# Appendix: Symmetry-dictated stationary points and curvature of the Bain path

## 1. Premises and conventions

Consider a crystal of one element with one atom per primitive cell of a body-centred tetragonal (bct) lattice. The conventional cell has edges $a,a,c$ and holds two atoms. The volume per atom is

$$V=\tfrac12 a^2c .$$

The following premises are used.

1. $V$ is held fixed, and the deformation is homogeneous. The lattice vectors then fix all atomic positions, so there are no internal coordinates to relax.
2. $E$ is the static energy per atom at zero temperature. It is a twice continuously differentiable function of the axial ratio.
3. The electronic state has the full symmetry of the lattice.

The coordinate along the path is

$$x=\ln\frac ca .$$

Solving the definitions of $V$ and $x$ for the edges gives

$$a=2^{1/3}V^{1/3}e^{-x/3},\qquad c=2^{1/3}V^{1/3}e^{2x/3}. \tag{A1}$$

A prime on $E$ denotes a derivative with respect to $x$ at fixed $V$. Stresses $\sigma_{ij}$ are Cauchy stresses, positive in tension, so a hydrostatic state of pressure $P$ has $\sigma_{ij}=-P\delta_{ij}$. The $z$ axis lies along $c$.

## 2. The two cubic points

At $c/a=1$ the cell is a cube with an atom at its centre, which is the body-centred cubic (bcc) structure. It lies at $x=0$.

For the second cubic point, take a face-centred cubic (fcc) lattice with cube edge $A$ and choose the lattice vectors

$$\tfrac A2(1,1,0),\qquad \tfrac A2(-1,1,0),\qquad A(0,0,1).$$

They are mutually orthogonal, with lengths $A/\sqrt2$, $A/\sqrt2$ and $A$. Half their sum is $\tfrac A2(0,1,1)$, which is again an fcc lattice point, so the centre of this cell is occupied. The cell volume is $A^3/2$. Since the fcc lattice has four points per volume $A^3$, the cell holds two atoms. It is therefore a bct cell with $c/a=\sqrt2$, and fcc lies at

$$x=L\equiv\ln\sqrt2=\tfrac12\ln2 .$$

Both structures thus belong to the same path at the same volume.

## 3. Stationarity from symmetry

Take a rectangular block of the crystal with edges $\ell_x,\ell_y,\ell_z$ and volume $\Omega$. The force on a face normal to $x$ is $\sigma_{xx}\ell_y\ell_z$. When $\ell_x$ grows by $d\ell_x$, this force does the work

$$\sigma_{xx}\,\ell_y\ell_z\,d\ell_x=\Omega\,\sigma_{xx}\,d\ln\ell_x .$$

The other two directions contribute in the same way. For a quasi-static deformation at zero temperature the work equals the change in energy. Per atom,

$$dE=V\left(\sigma_{xx}\,d\ln\ell_x+\sigma_{yy}\,d\ln\ell_y+\sigma_{zz}\,d\ln\ell_z\right).$$

By (A1), the logarithmic strain increments along the path are

$$d\ln\ell_x=d\ln\ell_y=-\tfrac13dx,\qquad d\ln\ell_z=\tfrac23dx. \tag{A2}$$

The fourfold axis along $z$ requires $\sigma_{xx}=\sigma_{yy}$. Hence

$$E'(x)=\tfrac23\,V\left(\sigma_{zz}-\sigma_{xx}\right). \tag{A3}$$

In a cubic structure the stress tensor is invariant under the threefold rotations that permute the cube axes, so its three diagonal components in those axes are equal. The fourfold axes remove the off-diagonal components. The tensor is therefore isotropic and has the same form in every orthogonal frame, including the frame of the bct cell. Equation (A3) then gives

$$E'(0)=0,\qquad E'(L)=0. \tag{A4}$$

These two zeros follow from symmetry for every crystal that meets the premises. A positive curvature makes the point a minimum, a negative one a maximum; zero curvature leaves the question open.

Equation (A3) also shows that any further stationary point of the path has $\sigma_{zz}=\sigma_{xx}$. The stress there is hydrostatic, although the lattice is tetragonal.

## 4. Curvature and the tetragonal shear modulus

Let $x_*$ be any stationary point, cubic or tetragonal. About this hydrostatically stressed state, the stress responds to a small strain along the axes as

$$d\sigma_i=\sum_{j=1}^{3}C_{ij}\,de_j,\qquad i=1,2,3,$$

where 1, 2, 3 stand for $xx,yy,zz$. The $C_{ij}$ are the stress–strain coefficients of the state at its own pressure. At zero pressure they are the ordinary second-order elastic constants. Under hydrostatic stress they are symmetric, $C_{ij}=C_{ji}$, and tetragonal symmetry gives $C_{22}=C_{11}$ and $C_{23}=C_{13}$.

Inserting the strains (A2) gives

$$\frac{d\sigma_3}{dx}=\tfrac23\left(C_{33}-C_{13}\right),\qquad
\frac{d\sigma_1}{dx}=-\tfrac13\left(C_{11}+C_{12}\right)+\tfrac23C_{13}.$$

Subtracting the second from the first,

$$\frac{d(\sigma_3-\sigma_1)}{dx}=\tfrac13\left(C_{11}+C_{12}+2C_{33}-4C_{13}\right).$$

Half of this derivative defines the tetragonal shear modulus

$$M=\tfrac16\left(C_{11}+C_{12}+2C_{33}-4C_{13}\right). \tag{A5}$$

Differentiating (A3) at fixed $V$ then yields

$$E''(x_*)=\tfrac43\,V M. \tag{A6}$$

For bcc the cell axes are the cube axes, so $C_{33}=C_{11}$ and $C_{13}=C_{12}$. Equation (A5) reduces to

$$M=C'\equiv\tfrac12\left(C_{11}-C_{12}\right).$$

For fcc the cube axes are turned about $z$ relative to the cell axes. The strain (A2) is isotropic in the plane normal to $z$, so its components are the same in both frames. The same holds for the stress, by the fourfold axis. The calculation can therefore be done in the cube axes, and again $M=C'$, with the fcc coefficients referred to the cube axes.

A Taylor expansion to second order about either cubic structure gives

$$E(x)-E(x_*)=\tfrac23\,V\,C'\,(x-x_*)^2+\dots,\qquad x_*=0\ \text{or}\ L. \tag{A7}$$

If $C'<0$, a small tetragonal strain at fixed volume lowers the energy, and the cubic structure is mechanically unstable.

## 5. What the two stationary points imply for stability

Let $x_1<x_2$ be two stationary points with no other stationary point between them. Since $E'$ is continuous and has no zero inside the interval, it keeps one sign there, and $E$ is strictly monotonic.

Suppose $E'>0$ inside, so that $x_2$ is the higher end. As $E'$ vanishes at both ends,

$$E''(x_1)=\lim_{x\to x_1^+}\frac{E'(x)}{x-x_1}\ge0,\qquad
E''(x_2)=\lim_{x\to x_2^-}\frac{-E'(x)}{x_2-x}\le0 .$$

If $E'<0$ inside, the two ends exchange roles. In both cases the higher end has $M\le0$ and the lower end has $M\ge0$.

Apply this to $x_1=0$ and $x_2=L$. If no other stationary point separates bcc from fcc, the structure of higher energy has $C'\le0$. If its $C'$ is also nonzero, then $C'<0$. This extra condition is needed: the slope $E'=x^2(L-x)^2$ is positive between the cubic points, yet both curvatures vanish.

Three further statements follow from (A7) and the continuity of $E$ on the closed interval from $0$ to $L$.

- If both cubic structures have $C'>0$, the energy rises from each end into the interval. Its largest value is reached inside, so a maximum separates the two structures.
- If both have $C'<0$, the energy falls from each end into the interval. Its smallest value is reached inside, so a tetragonal minimum exists with $1<c/a<\sqrt2$.
- If $C'_{\rm fcc}<0$ and $E_{\rm bcc}\ge E_{\rm fcc}$, points just below $x=L$ have less energy than either end. Again a tetragonal minimum exists with $1<c/a<\sqrt2$.

## 6. Energy difference from cubic interpolation

Now add a premise: between two neighbouring stationary points $x_1$ and $x_2=x_1+\Lambda$, the energy is a cubic polynomial in $x$. Its derivative is a quadratic with zeros at both ends,

$$E'(x)=k\,(x-x_1)(x-x_2),$$

with a constant $k$. Differentiation gives

$$E''(x_1)=-k\Lambda,\qquad E''(x_2)=k\Lambda .$$

The two curvatures are equal in magnitude and opposite in sign. By (A6), so are the moduli: $M_2=-M_1$. With $s=x-x_1$, integration gives

$$E(x_2)-E(x_1)=k\int_0^\Lambda s(s-\Lambda)\,ds=k\left(\frac{\Lambda^3}{3}-\frac{\Lambda^3}{2}\right)=-\frac{k\Lambda^3}{6}=\frac{\Lambda^2}{6}E''(x_1).$$

Substituting (A6),

$$E(x_2)-E(x_1)=\tfrac29\,V M_1\Lambda^2=-\tfrac29\,V M_2\Lambda^2. \tag{A8}$$

For the two cubic structures $\Lambda=L=\ln\sqrt2$, so that

$$E_{\rm fcc}-E_{\rm bcc}=\tfrac29\,V\,C'_{\rm bcc}\left(\ln\sqrt2\right)^2=-\tfrac29\,V\,C'_{\rm fcc}\left(\ln\sqrt2\right)^2, \tag{A9}$$

$$\left|E_{\rm fcc}-E_{\rm bcc}\right|=\tfrac29\,V\,|C'|\left(\ln\sqrt2\right)^2. \tag{A10}$$

The signs in (A9) agree with Section 5: a positive $C'_{\rm bcc}$ places fcc above bcc and makes $C'_{\rm fcc}$ negative. Extending the parabola (A7) over the whole interval would give three times the magnitude in (A10), because the parabola does not flatten at the far end.

If the two moduli are known separately and $M_2\ne-M_1$, a cubic cannot match both. A quartic energy can. Its derivative is

$$E'=s(\Lambda-s)(p+qs),$$

with end curvatures $E''(x_1)=\Lambda p$ and $E''(x_2)=-\Lambda(p+q\Lambda)$. Integration gives

$$E(x_2)-E(x_1)=\frac{p\Lambda^3}{6}+\frac{q\Lambda^4}{12}=\frac{\Lambda^2}{12}\left[E''(x_1)-E''(x_2)\right]=\tfrac19\,V\Lambda^2\left(M_1-M_2\right). \tag{A11}$$

Setting $M_2=-M_1$ recovers (A8).

## 7. Change of volume

Equation (A9) compares the structures at equal volume. Let the cubic interpolation hold over a range of volumes, and let $C'_{\rm bcc}$ be a differentiable function of $V$. The pressure of each cubic structure is $P=-dE/dV$ at fixed $x$. Differentiating (A9) gives

$$P_{\rm fcc}-P_{\rm bcc}=-\tfrac29L^2\left(C'_{\rm bcc}+V\frac{dC'_{\rm bcc}}{dV}\right). \tag{A12}$$

At a volume where $C'_{\rm bcc}$ passes through zero with nonzero slope, the energy order at equal volume reverses. The pressures of the two structures still differ there, by (A12). That volume therefore does not mark their coexistence, which requires equal pressure and equal enthalpy $E+PV$.

## 8. Numerical illustration: a tetragonal metal near fcc

As a schematic of indium, take a model metal with a minimum of $E$ on the path at an assumed axial ratio $c/a=$ 1.52. Its atomic volume is assumed to be 25 Å$^3$, and its modulus (A5) at the minimum is assumed to be $M_{\rm t}=$ 5 GPa. The results below belong to this model.

**Distance from fcc.** The minimum lies at $x_{\rm t}=$ 0.419, and fcc lies at $L=$ 0.347. Their separation is

$$\delta=x_{\rm t}-L=\ln\frac{(c/a)_{\rm t}}{\sqrt2},$$

which equals 0.0721. By (A1), going from fcc to the minimum at fixed volume lengthens $c$ by 4.93 % and shortens $a$ by 2.38 %.

**From the tetragonal minimum to fcc.** Assume that no stationary point lies between them and that the energy is cubic in $x$ on this interval. Then (A8), with $\Lambda=\delta$ and $M_2=M_{\rm t}$, gives

$$E_{\rm fcc}-E_{\rm t}=\tfrac29\,VM_{\rm t}\delta^2,$$

or 0.902 meV per atom. The interpolation also gives $C'_{\rm fcc}=-M_{\rm t}$, so the fcc structure of the model is mechanically unstable.

**From fcc to bcc.** Assume in addition that no stationary point lies between bcc and fcc, and that the energy is cubic in $x$ there too, with the same curvature at fcc. Equation (A9) then gives

$$E_{\rm fcc}-E_{\rm bcc}=\tfrac29\,VM_{\rm t}L^2,$$

or 20.8 meV per atom, with $C'_{\rm bcc}=+M_{\rm t}$.

The plot below joins the two cubic interpolations into one energy curve from bcc, at its left end, to the tetragonal minimum, at its right end, for a fixed atomic volume of 25 Å$^3$ and $M_{\rm t}=$ 5 GPa. The fcc structure sits at the maximum, with a deep descent towards bcc and only a shallow one towards the tetragonal minimum.

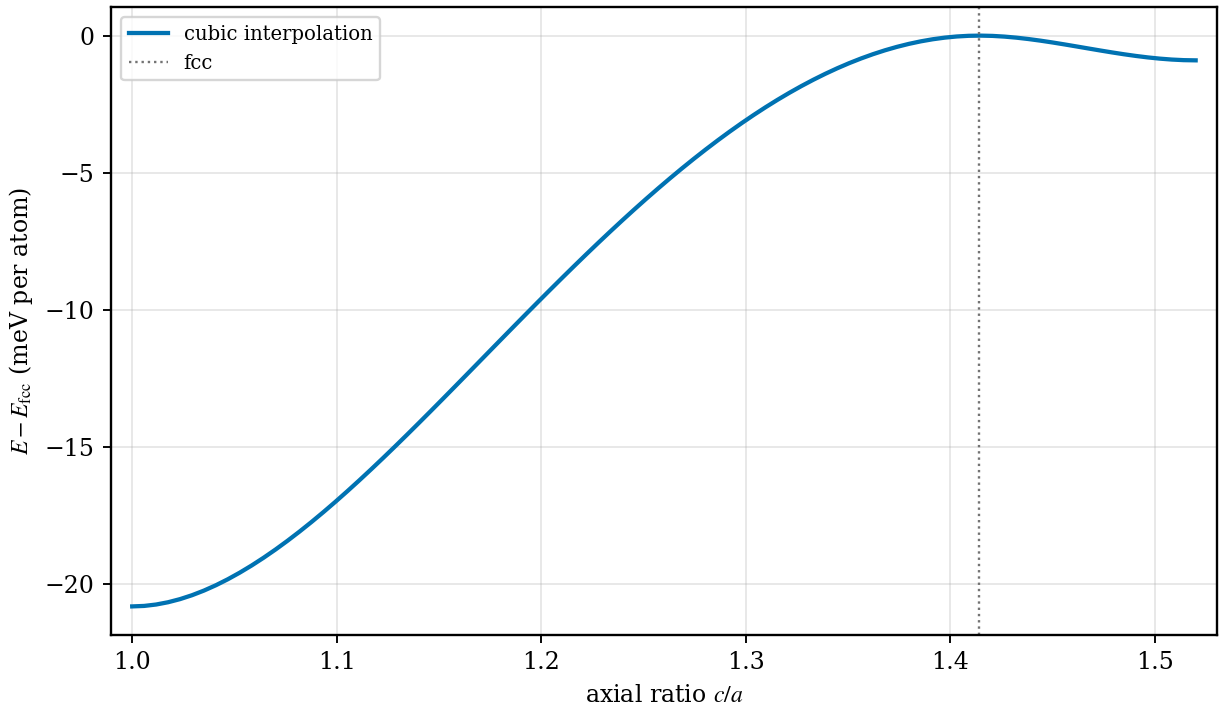

| Structure | $c/a$ | $x$ | Modulus (GPa) | $E-E_{\rm fcc}$ (meV per atom) |
|---|---|---|---|---|
| bcc | 1 | 0 | 5 | −20.8 |
| fcc | $\sqrt2$ | 0.347 | −5.00 | 0 |
| bct minimum | 1.52 | 0.419 | 5 | −0.902 |

The two energy differences have the ratio $(L/\delta)^2=$ 23.1, which is independent of the assumed volume and modulus. The tetragonal minimum lies 19.9 meV per atom above bcc and is therefore a local but not the global minimum of $E$ along the path at fixed volume in this model. If the bcc–fcc assumptions are dropped and the model is instead given $E_{\rm bcc}\ge E_{\rm fcc}$, the third statement of Section 5 requires a second tetragonal minimum with $1<c/a<\sqrt2$.